How an etched membrane responds to wafer thickness, etch rates and temperature

A square membrane of side a = 500 µm and thickness h = 20 µm is to be made by etching a pit into the back of a (100) wafer of thickness H = 725 µm, through a square mask opening of side W. The mask is drawn for this nominal thickness, but a wafer may be thicker or thinner by up to δ = 10 µm. In which direction, and how far, does the membrane side move when the wafer is thicker, when the etch is ended by another rule, when an etch rate changes, or when the bath is warmer? At each stop, settle on a sign and a size before reading on.

The model

The results rest on five premises.

1. The wafer is a cubic crystal with flat, parallel (100) faces. Each wafer is uniform, and the thickness varies from wafer to wafer.
2. The mask does not etch, its edges lie along ⟨110⟩ directions, and the front face is protected.
3. The pit is bounded by a (100) floor and four {111} walls that meet in sharp edges. At time t = 0 each wall plane passes through one edge of the mask.
4. Each plane moves into the solid along its own normal at a constant rate, R₁₀₀ for the floor and R₁₁₁ for the walls, including the parts of the walls under the mask.
5. The ratio r = R₁₁₁/R₁₀₀ is smaller than 1/√3.

The side a is measured on the etched face of the membrane, between the feet of opposite walls. The symbol Δ means a new value minus the nominal one. We assume R₁₀₀ = 1 µm/min and R₁₁₁ = 0.01 µm/min at an assumed bath temperature T₀ = 350 K, so that r = 0.010. The numbers that follow belong to this model.

From moving planes to the mask opening

Put the origin on the back face at the centre of the opening. Let z point into the wafer along [100], and let x run along [011], at right angles to one pair of mask edges. The wall on the side of positive x has the unit normal [111]/√3, pointing into the solid. Scalar products with the two axes give its components: 1/√3 along z and √(2/3) along x. The angle θ between wall and wafer face therefore has cos θ = 1/√3, sin θ = √(2/3) and tan θ = √2, which makes θ = 54.74°.

Stop and predict. A wall advances by a distance s along its normal. At a fixed depth, does it move sideways by less than s or by more?

By more. A sideways shift has the component sin θ times its length along the normal, so the shift that produces an advance s is s/sin θ = √(3/2) s.

The wall starts through the point x = W/2, z = 0 and has advanced by R₁₁₁t at time t. Its equation is

√(2/3) x + z/√3 = √(2/3) W/2 + R₁₁₁t.

Solve for x and double the result, since the opposite wall is the mirror image. The width of the pit at depth z is

w(z, t) = W − √2 z + √6 R₁₁₁t.   (1)

Two terms compete here. The slope of the walls takes away √2 units of width for each unit of depth, and the motion of the walls adds width in proportion to time.

The floor lies at z = R₁₀₀t. It leaves a thickness h when it reaches the depth H − h, at t = (H − h)/R₁₀₀. Inserting this depth and time into (1) gives

a = W − g (H − h),   with g = √2 − √6 r.   (2)

Premise 5 makes g positive, so the floor shrinks as it descends. The opening needed for a given membrane is

W = a + (H − h)(√2 − √6 R₁₁₁/R₁₀₀),   (3)

valid under the five premises for a > 0 and 0 < h < H.

The nominal depth is d₀ = 705 µm and the nominal time is t₀ = 705 min. The slope takes away √2 d₀ = 997.0 µm, and the wall motion gives back √6 r d₀ = 17.3 µm. With g = 1.390, the opening is W = 1479.8 µm. This mask stays in use unless a change says otherwise.

Change 1: a thicker wafer, etched to the same membrane thickness

The wafer is thicker by δ, and the etch is ended when the remaining thickness is h. Call this rule end-point etching.

Stop and predict. Does the membrane grow or shrink? Is the change smaller or larger than δ?

The floor has to descend farther between converging walls, so the membrane shrinks. Each of two opposite walls takes 1/√2 of the extra depth from the width, which makes √2 δ in all. The extra etching time lets the walls retreat a little, so for our small r the loss should lie between δ and √2 δ.

Equation (2) is linear in H. At fixed W, h and r it gives, for any ΔH that leaves a floor,

Δa = −(√2 − √6 r) ΔH.   (4)

For ΔH = +δ the change is Δa = -13.90 µm, or -2.78 % of the side. The thickest wafer gives a side of 486.1 µm and the thinnest gives 513.9 µm.

In the limit r → 0, equation (4) becomes

Δa = −√2 ΔH,   (5)

which gives -14.14 µm here. Since g = √2 (1 − √3 r), the response (4) is smaller in size than (5) by the fraction √3 r, here 1.73 %. The condition for using (5) in place of (4) is thus √3 r ≪ 1.

Stop and predict. Suppose that no membrane may be smaller than the nominal side. Can a larger opening secure this, and does it narrow the spread of sizes?

It secures the minimum and leaves the spread as it was. In (2) a change of W passes to a one for one, on thick and thin wafers alike. Enlarging the opening by gδ, to 1493.6 µm, brings the thickest wafer to the nominal side and the thinnest to 527.8 µm. The spread remains 2gδ = 27.79 µm.

Change 2: the same thicker wafer, etched for a fixed time

Return to the original mask, and end the etch at t₀ whatever the wafer thickness. Call this rule timed etching.

Stop and predict. Does the membrane side still change by the amount in (4)?

It does not change at all. Neither the floor depth R₁₀₀t₀ nor the width (1) contains H, so the pit is the same in each wafer that is thicker than d₀. The whole thickness error goes into the material left under the floor:

Δa = 0,   Δh = ΔH.

The membrane thickness now ranges from 10 µm to 30 µm. A variation of ±1.38 % in the wafer has become one of ±50 % in the membrane.

Stop and predict. Could some cleverly chosen etch time keep both a and h at their nominal values?

No time does. At fixed W and r, equation (2) gives Δa = −g (ΔH − Δh), or

Δh − Δa/g = ΔH.   (6)

If ΔH is not zero, Δh and Δa cannot both vanish. The choice of time divides the error between them: end-point etching puts it into the side, and timed etching puts it into the thickness.

Change 3: a stop layer and a common etch time

Add a buried layer that does not etch, with its back surface at the distance h from the front face. Assume that after the floor has reached this layer the walls remain planes and keep moving at R₁₁₁. All wafers are etched for the same time tₛ, chosen so that the thickest just reaches the layer: tₛ = (d₀ + δ)/R₁₀₀ = 715 min.

Stop and predict. The thickness h is fixed, as in Change 1. Is the spread of membrane sides smaller than there, the same, or larger?

It is larger. In Change 1 the thick wafer was etched longer than the thin one, and the extra wall motion made up part of its loss. Now the walls move for the same time in both. The thin wafer, which already has the larger membrane, goes on widening after its floor has stopped.

Put z = H − h and t = tₛ into (1):

a = W − √2 (H − h) + √6 R₁₁₁tₛ.   (7)

The last term is common to all wafers, so two wafers that differ in thickness by ΔH differ in side by −√2 ΔH. The coefficient that needed r → 0 in (5) holds here at finite r. The thickest wafer gives 486.1 µm and the thinnest 514.4 µm. The spread is 2√2 δ = 28.28 µm, against 27.79 µm in Change 1.

Stop and predict. The wafers stay in the bath for a further 60 min. Does that move the side as much as the thickness error δ does?

It moves it less, and it enlarges the membrane on each wafer. With the floor at rest, the time enters (7) through the slow wall rate: Δa = √6 R₁₁₁Δt = +1.47 µm. To shift the side by √2 δ, the extra time would have to be δ/(√3 R₁₁₁) = 577 min.

Change 4: different etch rates

Remove the stop layer and return to end-point etching of the nominal wafer.

Stop and predict. Consider three baths. In the first, both rates are doubled. In the second, R₁₁₁ is doubled and R₁₀₀ is unchanged. In the third, R₁₀₀ is doubled and R₁₁₁ is unchanged. Give the sign of Δa for each. Are the second and third effects equal and opposite?

The depth is d₀ in all three, so the slope term stays the same, and the question is how far the walls move before the floor arrives. In the first bath they move twice as fast for half the time, and nothing changes. In the second they move twice as far, and the membrane grows. In the third they move half as far, and it shrinks. Doubling adds a whole nominal wall displacement while halving removes half of one, so the third effect should be half the size of the second.

At fixed W, H and h, equation (2) gives

Δa = √6 d₀ Δr.   (8)

The three baths have Δr = 0, Δr = r and Δr = −r/2. The side changes by 0, by +17.27 µm and by -8.63 µm.

The second of these exceeds the thickness effect (4) in size, although r changed the coefficient in (4) by just 1.73 %. The reason is that r multiplies the whole depth d₀ in (8) and the small increment ΔH in (4). A ratio that may be dropped from the thickness response can therefore still matter in the mask: an opening drawn from (3) with r = 0 would make the membrane too large by 17.3 µm.

The change Δa of the membrane side is plotted against the thickness error ΔH for the original opening W = 1479.8 µm, with end-point etching to h = 20 µm in the nominal, second and third baths, and with timed etching at the nominal rates. Timed etching leaves the side unchanged, while the three end-point lines all fall with a slope close to −√2. A change of r shifts the line and hardly tilts it: with R₁₁₁ doubled, even the wafer that is thicker by δ gives a membrane larger than the nominal one.

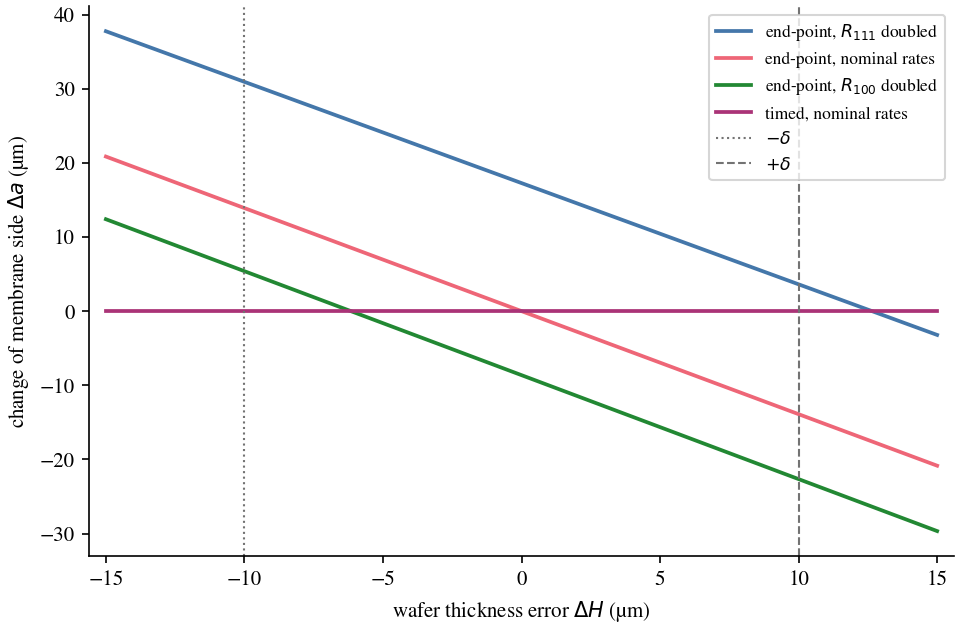

Change 5: a warmer bath

Let each rate follow an Arrhenius law,

R(T) = R(T₀) exp[(E/k)(1/T₀ − 1/T)],

where k is the Boltzmann constant. Assume the activation energies E₁₀₀ = 0.6 eV for the floor and E₁₁₁ = 0.7 eV for the walls. Warm the bath by 10 K and keep end-point etching.

Stop and predict. Both rates rise. What decides whether the membrane grows or shrinks?

The difference of the activation energies decides. By Change 4 a common factor in the rates has no effect on a, and the rate with the larger activation energy rises by the larger factor. In this model that is the wall rate, so r rises and the membrane grows.

Dividing the two Arrhenius laws gives r(T), and (8) then gives

Δa = √6 d₀ r(T₀) {exp[((E₁₁₁ − E₁₀₀)/k)(1/T₀ − 1/T)] − 1}.   (9)

The floor rate rises by the factor 1.74 and the wall rate by the factor 1.91. The etch time falls to 406 min, the ratio r rises by 9.6 %, and Δa = +1.67 µm. With the two activation energies exchanged, the exponent in (9) changes sign and Δa = -1.52 µm.

Stop and predict. Keep the original activation energies, but use timed etching, and let the bath be warmer by just 0.2 K. Does the membrane still grow?

It shrinks. The time is no longer shortened to offset the faster floor, so the pit goes deeper between its converging walls. For a small warming, each rate rises by a fraction proportional to its activation energy. The width gained by wall motion and the width lost to extra depth then stand in the ratio √3 r E₁₁₁/E₁₀₀ = 0.0202, and the loss wins.

Let ΔR₁₀₀ and ΔR₁₁₁ be the increases of the rates. The floor depth and (1) at t = t₀ give

Δh = −t₀ ΔR₁₀₀,   Δa = −√2 t₀ ΔR₁₀₀ + √6 t₀ ΔR₁₁₁.   (10)

The results are Δh = -8.06 µm and Δa = -11.16 µm. The side responds with the opposite sign, and more strongly than it did to the much larger warming under end-point etching.

The membrane is etched away altogether when R₁₀₀t₀ reaches H, that is, when the floor rate has risen by the factor H/d₀. The Arrhenius law puts this at

1/T = 1/T₀ − (k/E₁₀₀) ln(H/d₀),

a warming of 0.49 K in this model.

Change 6: a thinner wafer or a smaller membrane

Return to T₀ and end-point etching. This time redraw the mask from (3) for each new design, and keep the thickness error at +δ.

Stop and predict. Does starting from a wafer of 400 µm reduce the error in the membrane side?

It does not. The thickness error acts through the extra depth at the bottom of the pit, and the walls have the same slope there however deep the pit is. The opening falls to 1028.1 µm, but (4) contains neither H nor W, and Δa is still -13.90 µm. The thinner wafer does reduce the response to the rate ratio, because (8) is proportional to the depth: doubling R₁₁₁ now adds 9.31 µm instead of 17.27 µm.

Stop and predict. On the original wafer, what does the error +δ do to a design with a side of 50 µm, and to one with a side of 10 µm?

The absolute loss does not depend on a, so the relative loss gδ/a grows as the design shrinks. For the first design it is 27.8 %. For the second, gδ exceeds the side itself. Equation (2) would give a negative side, which means that the walls meet before the floor reaches the required depth.

The floor vanishes at the depth W/g = d₀ + a/g, with a the design side. A floor therefore survives at thickness h if

ΔH < a/g.   (11)

For the second design this limit is 7.20 µm, and the pit in the thickest wafer closes 2.80 µm short of its target. From then on the four walls bound the pit. Setting w = 0 in (1) places their apex at

z = W/√2 + √3 R₁₁₁t.

The apex descends at √3 R₁₁₁, which by premise 5 is less than R₁₀₀, so the floor does not reappear. Covering the missing depth takes 162 min, where a flat floor would have taken 2.8 min, and the thickness h is then reached at a single point.

Two changes at once

A wafer is etched to the end point through the original mask. Both its thickness and the rate ratio of the bath are unknown. Take as made-up readings a membrane side of 494 µm and a pit width of B = 1503 µm at the back face, directly under the mask.

Stop and predict. The membrane is too small by 6.0 µm. May you divide this by g and conclude that the wafer is too thick by 4.32 µm?

Not from the side alone. By (4) a thicker wafer shrinks the membrane, and by (8) a larger r enlarges it, so one change can hide part of the other. The second reading separates them. The widths B and a lie between the same pair of walls at the same time, so the wall motion cancels in their difference. Equation (1) at z = 0 and at z = H − h gives

B − a = √2 (H − h),   B − W = √6 r (H − h),

and hence

H = h + (B − a)/√2,   r = (B − W)/(√3 (B − a)).   (12)

The readings give ΔH = +8.47 µm and r = 0.0133. At the nominal ratio, this extra thickness would have changed the side by -11.77 µm. The larger ratio, acting over the actual depth, gave back 5.77 µm. The two contributions add up to the change of -6.0 µm that was read, and the estimate from the side alone understates the thickness error by 4.15 µm.